## Problem

In a 3T pixel the photodiode node (capacitance $C$) is reset through a transistor that acts as a resistor $R$ at temperature $T$. A column-level amplifier senses the node through the pixel's source follower and drives the far end of the resistor in negative feedback.

(a) Find the variance of the voltage held on $C$ after reset, as a function of the loop gain $A$.

(b) Find the gain that minimises it, and the minimum.

(c) Find the gains for which feedback lowers the noise.

(d) Evaluate the results for an amplifier whose input noise density is 0.001 times that of the resistor.

## Premises and conventions

1. The circuit is linear. $C$ includes every capacitance at the node, and current reaches the node through the resistor alone; photocurrent and leakage are set to zero during reset.
2. $A\ge 0$ is the magnitude of the total gain from the node to the far end of the resistor, source follower included. It is independent of frequency (wideband amplifier).
3. Spectral densities are one-sided, in V²/Hz. The resistor has the Johnson noise voltage $e_R$ of density $S_R=4k_BTR$, the classical equilibrium value.
4. All noise of the follower and amplifier is represented by a white voltage $e_a$ in series with the amplifier's input at the node, with density $S_a=rS_R$, $r>0$. It is uncorrelated with $e_R$, and $r$ is held fixed while $A$ is varied.
5. The reset lasts long enough for the noise to become stationary. The switch then opens instantaneously and adds no charge noise, so $C$ holds the node voltage of that instant.

## (a) Variance of the held voltage

**Loop equation.** In the stationary state no mean current flows into $C$, so both ends of the resistor have the same mean voltage. Let $x$ and $y$ be the deviations from this mean at the node and at the far end. Kirchhoff's current law and the amplifier give

$$C\frac{dx}{dt}=\frac{y+e_R-x}{R},\qquad y=-A(x+e_a).$$

Inserting $y$ and writing $\tau=RC$,

$$\tau\frac{dx}{dt}=-(1+A)\,x+n(t),\qquad n=e_R-Ae_a .$$

The feedback multiplies the restoring term by $1+A$, but it also injects the amplifier noise multiplied by $A$.

**Density of the drive.** The two sources are uncorrelated, so their densities add:

$$S_n=S_R+A^2S_a=4k_BTR\,(1+rA^2).$$

For white noise with one-sided density $S_n$, the correlation function is $\langle n(s)n(s')\rangle=\tfrac12S_n\,\delta(s-s')$.

**Solution in time.** With the integrating factor $e^{(1+A)t/\tau}$ and a definite starting value $x(0)$,

$$x(t)=x(0)\,e^{-(1+A)t/\tau}+\frac1\tau\int_0^t e^{-(1+A)(t-s)/\tau}\,n(s)\,ds .$$

The first term is the same in every repetition and does not contribute to the variance. In the mean square of the second term the delta function removes one integral. With $s'=t-s$ in the other,

$$\operatorname{var}x(t)=\frac{S_n}{2\tau^2}\int_0^t e^{-2(1+A)s'/\tau}\,ds'
=\frac{S_n}{4\tau(1+A)}\left[1-e^{-2(1+A)t/\tau}\right].$$

For $t\gg\tau/[2(1+A)]$ the bracket tends to 1. Inserting $S_n$ and $\tau=RC$ cancels $R$:

$$\boxed{\;\sigma^2=\frac{k_BT}{C}\,F(A),\qquad F(A)=\frac{1+rA^2}{1+A}\;}$$

By premise 5 this is the variance of the held voltage. At $A=0$ it reduces to the passive value $k_BT/C$.

**Check in frequency.** With $\omega=2\pi f$, the Fourier transform of the loop equation gives the transfer function $1/(1+A+i\omega\tau)$ from $n$ to $x$. Hence

$$\sigma^2=S_n\int_0^\infty\frac{df}{(1+A)^2+(2\pi f\tau)^2}
=S_n\,\frac{1}{2\pi\tau(1+A)}\cdot\frac{\pi}{2}=\frac{S_n}{4\tau(1+A)},$$

which agrees with the time-domain result.

**Equivalent resistor.** Dividing the loop equation by $1+A$ gives the equation of a passive resistor $R'=R/(1+A)$ with noise voltage $n/(1+A)$. Setting its density equal to $4k_BT'R'$ defines an effective temperature:

$$T'=\frac{S_n}{4k_BR'(1+A)^2}=T\,\frac{1+rA^2}{1+A}=T\,F(A).$$

The variance is therefore $k_BT'/C$.

## (b) Optimum gain

Differentiate $F$:

$$F'(A)=\frac{2rA(1+A)-(1+rA^2)}{(1+A)^2}=\frac{rA^2+2rA-1}{(1+A)^2}.$$

The numerator vanishes when $(A+1)^2=1+1/r$. The root with $A\ge0$ is

$$\boxed{\;A_*=\sqrt{1+\frac1r}-1\;}$$

At this gain $1+rA_*^2=2rA_*(1+A_*)$, so

$$F(A_*)=2rA_*=2\sqrt r\left(\sqrt{1+r}-\sqrt r\right).$$

**Proof that this is the global minimum.** The stationarity condition can be written $1-2rA_*=rA_*^2$. Therefore

$$F(A)-F(A_*)=\frac{1+rA^2-2rA_*(1+A)}{1+A}
=\frac{r(A-A_*)^2}{1+A}\ge 0 ,$$

with equality at $A=A_*$ alone. The minimum variance is

$$\sigma_*^2=\frac{2k_BT}{C}\left(\sqrt{r(1+r)}-r\right).$$

For $r\to0$, $F(A_*)/(2\sqrt r)\to1$: in this limit the minimum variance scales as $\sqrt r$, and the rms voltage as $r^{1/4}$.

**Division of the noise.** The resistor contributes $1/(1+A)$ to $F$ and the amplifier $rA^2/(1+A)$. The ratio of the amplifier's part to the resistor's at the optimum is $rA_*^2=1-2rA_*<1$, so the amplifier contributes less than the resistor there.

## (c) Gains for which feedback helps

Compare $F$ with its passive value 1:

$$F(A)-1=\frac{A(rA-1)}{1+A}.$$

Feedback lowers the variance for $0<A<1/r$. At $A=1/r$ the passive variance returns, and above it the reset is noisier than without feedback. Since $1-2rA_*=rA_*^2>0$, the optimum satisfies $A_*<1/(2r)$ and lies inside the useful range.

## (d) Numerical illustration

Take $r=$ 0.001, $T=$ 300 K and an assumed node capacitance $C=$ 5 fF. The results belong to this model pixel.

The formulas of part (b) give the optimum gain $A_*=$ 30.6 and the variance factor $F(A_*)=$ 0.0613. The effective temperature $T'$ is 18.4 K.

The rms voltage is $\sigma=\sqrt{k_BT\,F/C}$. With elementary charge $q$, the corresponding charge noise in electrons is $C\sigma/q$.

| Loop gain $A$ | $F(A)$ | $\sigma$ (mV) | $C\sigma/q$ (electrons) |
|---|---|---|---|
| 0 (passive) | 1 | 0.910 | 28.4 |
| 10 | 0.100 | 0.288 | 8.98 |
| 30.6 (optimum) | 0.0613 | 0.225 | 7.03 |
| 100 | 0.109 | 0.300 | 9.37 |
| 1000 (equal to $1/r$) | 1 | 0.910 | 28.4 |

At the optimum, feedback reduces the rms reset noise by a factor of 4.04, from 28.4 to **7.03 electrons**.

The variance factor $F(A)$ is plotted against the loop gain for $r=$ 0.001, together with the resistor's part $1/(1+A)$ and the amplifier's part $rA^2/(1+A)$. The total follows the resistor's part at low gain and the amplifier's part at high gain, with its minimum at $A_*=$ 30.6, close to where the two parts cross. It returns to the passive value 1 at $A=1/r$.

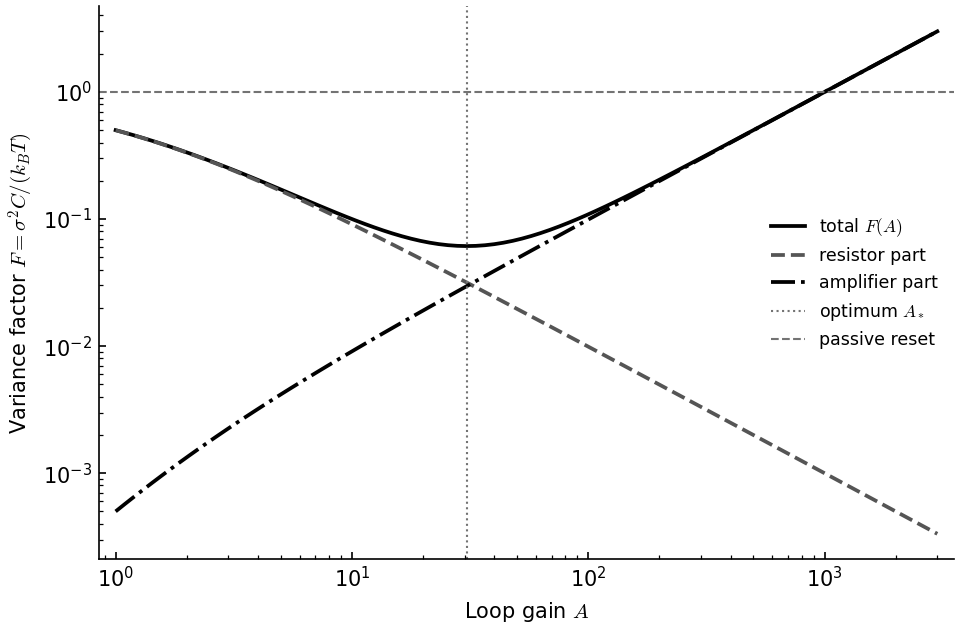

